## Magnetic dipole line strength within a term

Angular momenta are measured in units of $\hbar$. States carry Condon–Shortley phases, with $S$ coupled first and $L$ second to give $J$. The magnetic moment of the electrons is taken to be

$$\boldsymbol\mu=-\mu_B\mathbf M,\qquad \mathbf M=\mathbf L+2\mathbf S=\mathbf J+\mathbf S .$$

A *term* is the set of states with given $S$, $L$ and $\gamma$, where $\gamma$ specifies the configuration and distinguishes repeated pairs $S,L$. A *level* is a multiplet of $2J+1$ states with projections $m$.

A vector operator has the spherical components $T_0=T_z$ and $T_{\pm1}=\mp(T_x\pm iT_y)/\sqrt2$. Its reduced matrix elements are defined by the Wigner–Eckart theorem in the form

$$\langle Jm|T_q|J'm'\rangle=(-1)^{J-m}\begin{pmatrix}J&1&J'\\-m&q&m'\end{pmatrix}\langle J\|T\|J'\rangle . \tag{1}$$

The magnetic dipole (M1) *line strength* is the pure number $\mathcal S(J,J')=|\langle J\|M\|J'\rangle|^2$.

### Problem 1. Sums over sublevels

Let $|\psi\rangle$ be any normalised state of level $J$, and let $\mathbf T$ have Hermitian Cartesian components. Sum $|\langle\psi|T_q|J'm'\rangle|^2$ over $q$ and $m'$. Show that the squared reduced element is symmetric in the two levels, and find $\langle J\|J\|J\rangle$.

**Solution.** The 3j symbol in (1) vanishes unless $|J-J'|\le1\le J+J'$. When this triangle condition holds, its orthogonality relation is

$$\sum_{q,m'}\begin{pmatrix}J&1&J'\\-m_1&q&m'\end{pmatrix}\begin{pmatrix}J&1&J'\\-m_2&q&m'\end{pmatrix}=\frac{\delta_{m_1m_2}}{2J+1}.$$

Expand $|\psi\rangle$ in the states $|Jm\rangle$. The cross terms drop out, and the squared coefficients add to one, so that

$$\sum_{q,m'}|\langle\psi|T_q|J'm'\rangle|^2=\frac{|\langle J\|T\|J'\rangle|^2}{2J+1}. \tag{2}$$

Summing (2) over a basis of level $J$ shows that $|\langle J\|T\|J'\rangle|^2$ is the sum of all squared elements between the two levels. Spherical and Cartesian components are related by a unitary transformation, so the sum over $q$ equals the sum over $x,y,z$. Hermiticity then makes the total symmetric in the two levels.

For $\mathbf T=\mathbf J$, compare $\langle Jm|J_z|Jm\rangle=m$ with (1), using

$$\begin{pmatrix}J&1&J\\-m&0&m\end{pmatrix}=\frac{(-1)^{J-m}\,m}{\sqrt{J(J+1)(2J+1)}}$$

for $J>0$. This gives

$$\langle J\|J\|J\rangle=\sqrt{J(J+1)(2J+1)} . \tag{3}$$

### Problem 2. Selection rules and the diagonal element

Show that $\mathbf M$ does not connect different terms and that its elements contain no radial integral. Find $\langle SLJ\|M\|SLJ\rangle$ for $J>0$.

**Solution.** A term is spanned by the uncoupled states $|\gamma\,Sm_S\,Lm_L\rangle$. The components of $\mathbf S$ and $\mathbf L$ act on $m_S$ and $m_L$ through the ladder coefficients and leave $\gamma$, $S$ and $L$ unchanged. Hence $\mathbf M$ is diagonal in these three labels. The radial functions enter through the normalisation of the states, which is unity, so the elements are independent of $\gamma$.

By (1), the matrices of any two vector operators within one level are proportional. Write $\mathbf S=\kappa\mathbf J$ within level $J$. Since $\mathbf J$ does not lead out of the level, $\mathbf S\cdot\mathbf J$ has the value $\kappa J(J+1)$ there. Squaring $\mathbf L=\mathbf J-\mathbf S$ gives a second expression,

$$\mathbf S\cdot\mathbf J=\tfrac12\,[J(J+1)+S(S+1)-L(L+1)] .$$

Equating the two fixes $\kappa$. Within the level $\mathbf M=g_J\mathbf J$, with the Landé factor

$$g_J=1+\kappa=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)} , \tag{4}$$

and (3) gives

$$\langle SLJ\|M\|SLJ\rangle=g_J\sqrt{J(J+1)(2J+1)} . \tag{5}$$

### Problem 3. The line strength between neighbouring levels

Use the value of $\mathbf S^2$ to derive a recurrence for $X_J=|\langle SLJ\|M\|SL\,J{-}1\rangle|^2$, and solve it. Set $X_J=0$ if either level is absent from the term.

**Solution.** The operator $\mathbf J$ has no elements between different levels, so $X_J$ is also the squared reduced element of $\mathbf S$. Put $\mathbf T=\mathbf S$ in (2) and sum over the levels $J'$ of the term. Because $\mathbf S$ does not lead out of the term, completeness turns the left side into $\langle\psi|\mathbf S^2|\psi\rangle=S(S+1)$.

On the right, the levels $J'=J-1$ and $J'=J+1$ contribute $X_J$ and $X_{J+1}$, by the symmetry found in Problem 1. The diagonal contribution follows from (3) with $\kappa=g_J-1$. For $J>0$,

$$X_J+X_{J+1}+(g_J-1)^2J(J+1)(2J+1)=(2J+1)\,S(S+1).$$

Abbreviate $x=J(J+1)$, $\ell=L(L+1)$ and $\sigma=S(S+1)$. Inserting (4) gives

$$X_J+X_{J+1}=\frac{2J+1}{4}\left[2(\ell+\sigma)-x-\frac{(\ell-\sigma)^2}{x}\right]. \tag{6}$$

The three identities

$$J+(J+1)=2J+1,\qquad J^3+(J+1)^3=(2J+1)(x+1),\qquad \frac1J+\frac1{J+1}=\frac{2J+1}{x}$$

show that (6) is satisfied by

$$f(J)=\frac14\left\{[2(\ell+\sigma)+1]\,J-J^3-\frac{(\ell-\sigma)^2}{J}\right\}.$$

With $p=L+S+1$ and $d=L-S$ one has $p^2+d^2=2(\ell+\sigma)+1$ and $pd=\ell-\sigma$. The function therefore factorises:

$$f(J)=\frac{(p^2-J^2)(J^2-d^2)}{4J}.$$

The term has no level $J=p$, so $X_p=0=f(p)$. Starting from this value, (6) determines each lower $X_J$ in turn, and $X_J=f(J)$ follows by induction. For $|L-S|+1\le J\le L+S$,

$$\boxed{\;|\langle SLJ\|L+2S\|SL\,J{-}1\rangle|^2=\frac{[(S+L+1)^2-J^2]\,[J^2-(L-S)^2]}{4J}\;} \tag{7}$$

Here $J$ is the larger of the two angular momenta, whichever level lies higher in energy.

### Problem 4. The sign of the amplitude

Racah's formula for an operator acting on the first of two coupled angular momenta gives

$$\langle SLJ\|S\|SLJ'\rangle=(-1)^{S+L+J'+1}\sqrt{(2J+1)(2J'+1)}\begin{Bmatrix}S&J&L\\J'&S&1\end{Bmatrix}\langle S\|S\|S\rangle .$$

With the integer $s=S+L+J$, the 6j symbol for $J'=J-1$ has the closed form

$$\begin{Bmatrix}S&J&L\\J-1&S&1\end{Bmatrix}=(-1)^s\left[\frac{(s+1)(s-2L)(s-2S)(s-2J+1)}{4J(2J-1)(2J+1)\,S(S+1)(2S+1)}\right]^{1/2}.$$

Recover (7) and find the sign of the reduced element.

**Solution.** For $J'=J-1$ the phase in Racah's formula is $(-1)^s$, which cancels the phase of the 6j symbol. By (3), $\langle S\|S\|S\rangle^2=S(S+1)(2S+1)$. This factor and $(2J+1)(2J-1)$ cancel against the denominator, leaving $4J$. The numerator pairs up as

$$(s+1)(s-2J+1)=p^2-J^2,\qquad (s-2L)(s-2S)=J^2-d^2 ,$$

which reproduces (7). Exchanging $J$ and $J'$ leaves the 6j symbol unchanged and reverses the phase in front of it. Thus

$$\langle SLJ\|M\|SL\,J{-}1\rangle=+\sqrt{X_J},\qquad \langle SL\,J{-}1\|M\|SLJ\rangle=-\sqrt{X_J}. \tag{8}$$

### Problem 5. Intercombination lines

A rotationally invariant interaction, such as the spin–orbit interaction, mixes levels of equal $J$ from different terms. Let terms 1 and 2 have different spins, and let both contain the levels $J$ and $J-1$. Take the eigenstates to be

$$|aJ\rangle=\cos\theta\,|1J\rangle+\sin\theta\,|2J\rangle,\qquad |bJ\rangle=-\sin\theta\,|1J\rangle+\cos\theta\,|2J\rangle ,$$

with an angle $\varphi$ in place of $\theta$ for $J-1$. Find the M1 amplitudes between these four levels.

**Solution.** Consider any two levels $A$ and $B$ with real expansion coefficients $c^A_t$ and $c^B_t$ over the terms $t$. The coefficients are independent of $m$, and $\mathbf M$ is diagonal in $t$ by Problem 2. The double sum over terms therefore collapses to

$$\langle AJ\|M\|BJ'\rangle=\sum_t c^A_t\,c^B_t\,\langle tJ\|M\|tJ'\rangle . \tag{9}$$

Let $R_1$ and $R_2$ be the positive roots $\sqrt{X_J}$ of the two terms, as in (8). Then

$$\begin{aligned}
\langle aJ\|M\|a\,J{-}1\rangle&=R_1\cos\theta\cos\varphi+R_2\sin\theta\sin\varphi,\\
\langle aJ\|M\|b\,J{-}1\rangle&=-R_1\cos\theta\sin\varphi+R_2\sin\theta\cos\varphi,\\
\langle bJ\|M\|a\,J{-}1\rangle&=-R_1\sin\theta\cos\varphi+R_2\cos\theta\sin\varphi,\\
\langle bJ\|M\|b\,J{-}1\rangle&=R_1\sin\theta\sin\varphi+R_2\cos\theta\cos\varphi .
\end{aligned} \tag{10}$$

For equal angular momenta, (5) and (9) give

$$\langle aJ\|M\|bJ\rangle=\left(g_J^{(2)}-g_J^{(1)}\right)\sin\theta\cos\theta\,\sqrt{J(J+1)(2J+1)} , \tag{11}$$

and the same formula holds for $J-1$ with $\varphi$.

The lines joining $a$ to $b$ are the intercombination lines. Their amplitudes vanish for $\theta=\varphi=0$ and are fixed by the mixing coefficients together with (5) and (8). The four amplitudes (10) form the matrix $\operatorname{diag}(R_1,R_2)$ multiplied on each side by an orthogonal matrix. Their squares therefore add to $R_1^2+R_2^2$ for all angles: mixing redistributes this total strength among the four lines.

### Problem 6. The emission rate in a dielectric

An ion sits in an unbounded, homogeneous, isotropic and nonmagnetic medium with a real, frequency-independent refractive index $n$. It couples to the plane-wave modes of the medium through $-\boldsymbol\mu\cdot\mathbf B$, with $\mathbf B$ uniform over the ion. Use Fermi's golden rule to find the rate of spontaneous M1 emission from level $J_u$ to level $J_l$, with one angular frequency $\omega$ for all pairs of sublevels. Use SI units.

**Solution.** Half of the zero-point energy $\hbar\omega/2$ of a mode is magnetic. In a quantisation volume $V$, the squared one-photon matrix element $B_0^2$ of the field thus obeys $\frac{1}{2}VB_0^2/\mu_0=\frac{1}{4}\hbar\omega$, so $B_0^2=\frac{1}{2}\hbar\omega\mu_0/V$.

With $k=n\omega/c$, the number of modes per polarisation, unit solid angle and unit energy is $Vn^3\omega^2/[(2\pi)^3\hbar c^3]$. For a transition moment $\boldsymbol\mu_{fi}$, the two transverse polarisations contribute $|\boldsymbol\mu_{fi}|^2-|\hat{\mathbf k}\cdot\boldsymbol\mu_{fi}|^2$. The integral of this over directions is $(8\pi/3)|\boldsymbol\mu_{fi}|^2$. The rate into one final state is

$$\frac{2\pi}{\hbar}\,\frac{\hbar\omega}{2}\,\frac{\mu_0}{V}\,\frac{Vn^3\omega^2}{(2\pi)^3\hbar c^3}\,\frac{8\pi}{3}\,|\boldsymbol\mu_{fi}|^2=\frac{\mu_0n^3\omega^3}{3\pi\hbar c^3}\,|\boldsymbol\mu_{fi}|^2 .$$

Summing over the lower level with (2) gives

$$A=\frac{\mu_0\mu_B^2\,n^3\omega^3}{3\pi\hbar c^3}\,\frac{\mathcal S(J_u,J_l)}{2J_u+1}. \tag{12}$$

Equation (2) holds for any normalised state of the upper level, and its sum is unchanged by a change of basis in the lower level. A static field that mixes sublevels within each level therefore leaves $A$ unchanged, under the premise of a common $\omega$.

### Problem 7. Er³⁺ in a silica fibre: pure terms

Model an Er³⁺ ion in the core of a silica fibre as closed shells plus the configuration $4f^{11}$, placed in the medium of Problem 6 with an assumed index $n$ = 1.45. Assume that $^4I_{13/2}$ lies above $^4I_{15/2}$, with a transition wavelength in vacuum of $\lambda$ = 1500 nm. Assume also that the host does not mix different levels, and leave its splittings out of $\omega$.

Show that the configuration contains one $^4I$ term and one $^2K$ term. Find the Landé factors, the line strength and the M1 rate for $^4I_{13/2}\to{}^4I_{15/2}$.

**Solution.** The configuration has the terms of three holes with $l=3$. For $m_S=3/2$ the three orbital projections must differ. Their largest sum, $3+2+1=6$, occurs once, which gives one $^4I$ term and no quartet of higher $L$.

For $m_S=1/2$ there is one determinant with $m_L=8$, namely $(3,3,2)$. There are two with $m_L=7$, namely $(3,3,1)$ and $(3,2,2)$. The difference of these counts gives one doublet with $L=7$, the $^2K$ term.

For $^4I$, $S=3/2$ and $L=6$. Equation (4) gives $g_{15/2}$ = 1.200 and $g_{13/2}$ = 1.108. In (7) the larger angular momentum is $J=15/2$, so $\mathcal S$ = 19.2.

The emitting level has $2J_u+1$ = 14 sublevels, and $\omega=2\pi c/\lambda$ = 1.26 × 10¹⁵ s⁻¹. Equation (12) gives 11.0 s⁻¹ for $n=1$. The medium multiplies this by $n^3$ = 3.05, so the rate of the model is $A$ = 33.4 s⁻¹.

### Problem 8. Er³⁺ in a silica fibre: mixed terms

In the same model, let term 1 be $^4I$ and term 2 be $^2K$. Take the assumed mixing coefficients $\sin\theta$ = 0.2 for $J=15/2$ and $\sin\varphi$ = 0.1 for $J=13/2$, with positive cosines. Keep $\lambda$ as the wavelength between the two $a$ levels.

Find all six line strengths and the new emission rate. For an assumed total lifetime $\tau$ = 10 ms of the level $a_{13/2}$, find the fraction of its decays that occur by this M1 line.

**Solution.** For $^2K$, $S=1/2$ and $L=7$. Equation (7) gives $R_2^2$ = 7.467, while $R_1^2$ = 19.20 from Problem 7. The Landé factors of $^2K$ are 1.067 for $J=15/2$ and 0.9333 for $J=13/2$. Squaring (10) and (11) gives the following strengths.

| Line | Unmixed levels | $\mathcal S$, pure terms | $\mathcal S$, mixed terms |
|---|---|---|---|
| $a_{15/2}$ – $a_{13/2}$ | $^4I_{15/2}$ – $^4I_{13/2}$ | 19.20 | 18.72 |
| $b_{15/2}$ – $b_{13/2}$ | $^2K_{15/2}$ – $^2K_{13/2}$ | 7.467 | 7.571 |
| $a_{15/2}$ – $b_{13/2}$ | $^4I_{15/2}$ – $^2K_{13/2}$ | 0 | 0.0131 |
| $b_{15/2}$ – $a_{13/2}$ | $^2K_{15/2}$ – $^4I_{13/2}$ | 0 | 0.365 |
| $a_{15/2}$ – $b_{15/2}$ | $^4I_{15/2}$ – $^2K_{15/2}$ | 0 | 0.696 |
| $a_{13/2}$ – $b_{13/2}$ | $^4I_{13/2}$ – $^2K_{13/2}$ | 0 | 0.205 |

The first four rows add to 26.67 in both columns, as Problem 5 requires. The line $a_{15/2}$ – $b_{13/2}$ is the weakest of the six because the two parts of its amplitude, −0.429 and 0.544, partly cancel. Reversing the sign of $\varphi$ would raise its strength to 0.947, so the mixing coefficients must be stated in the phase convention of (8).

How do the four intercombination lines depend on the size and sign of $\varphi$? The plot shows their strengths against $\sin\varphi$ at fixed $\sin\theta$ = 0.2: the two lines between levels of equal $J$ are insensitive to the sign, whereas the two that change $J$ are not. The line $a_{15/2}$ – $b_{13/2}$ vanishes at $\sin\varphi$ = 0.126, close to the assumed 0.1, and the line $b_{15/2}$ – $a_{13/2}$ vanishes at $\sin\varphi$ = 0.311.

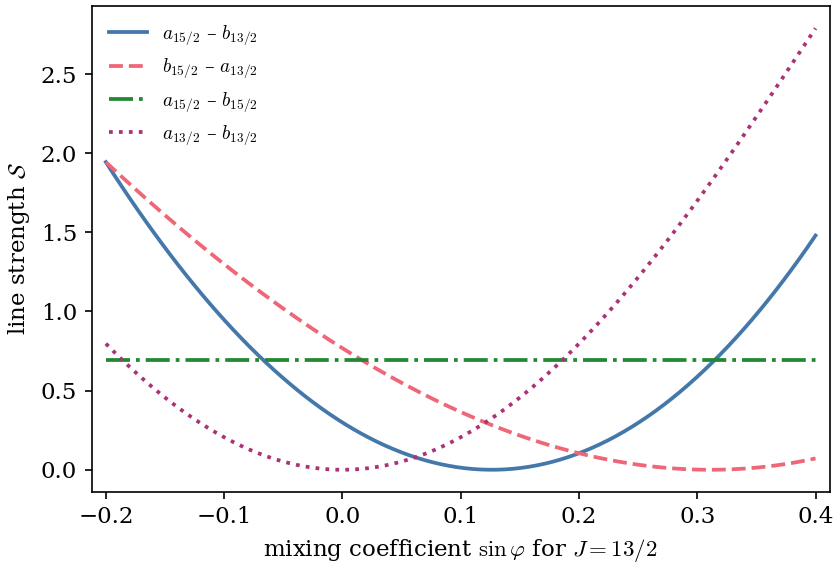

The mixing lowers the strength of the $^4I_{13/2}\to{}^4I_{15/2}$ line by 2.5 per cent, and (12) now gives $A$ = 32.6 s⁻¹. Rates of independent decay channels add, so the lifetime of the upper level in this model cannot exceed $1/A$ = 30.7 ms. With the assumed total lifetime, the fraction of decays that emit a magnetic dipole photon on this line is $A\tau$ = 0.33.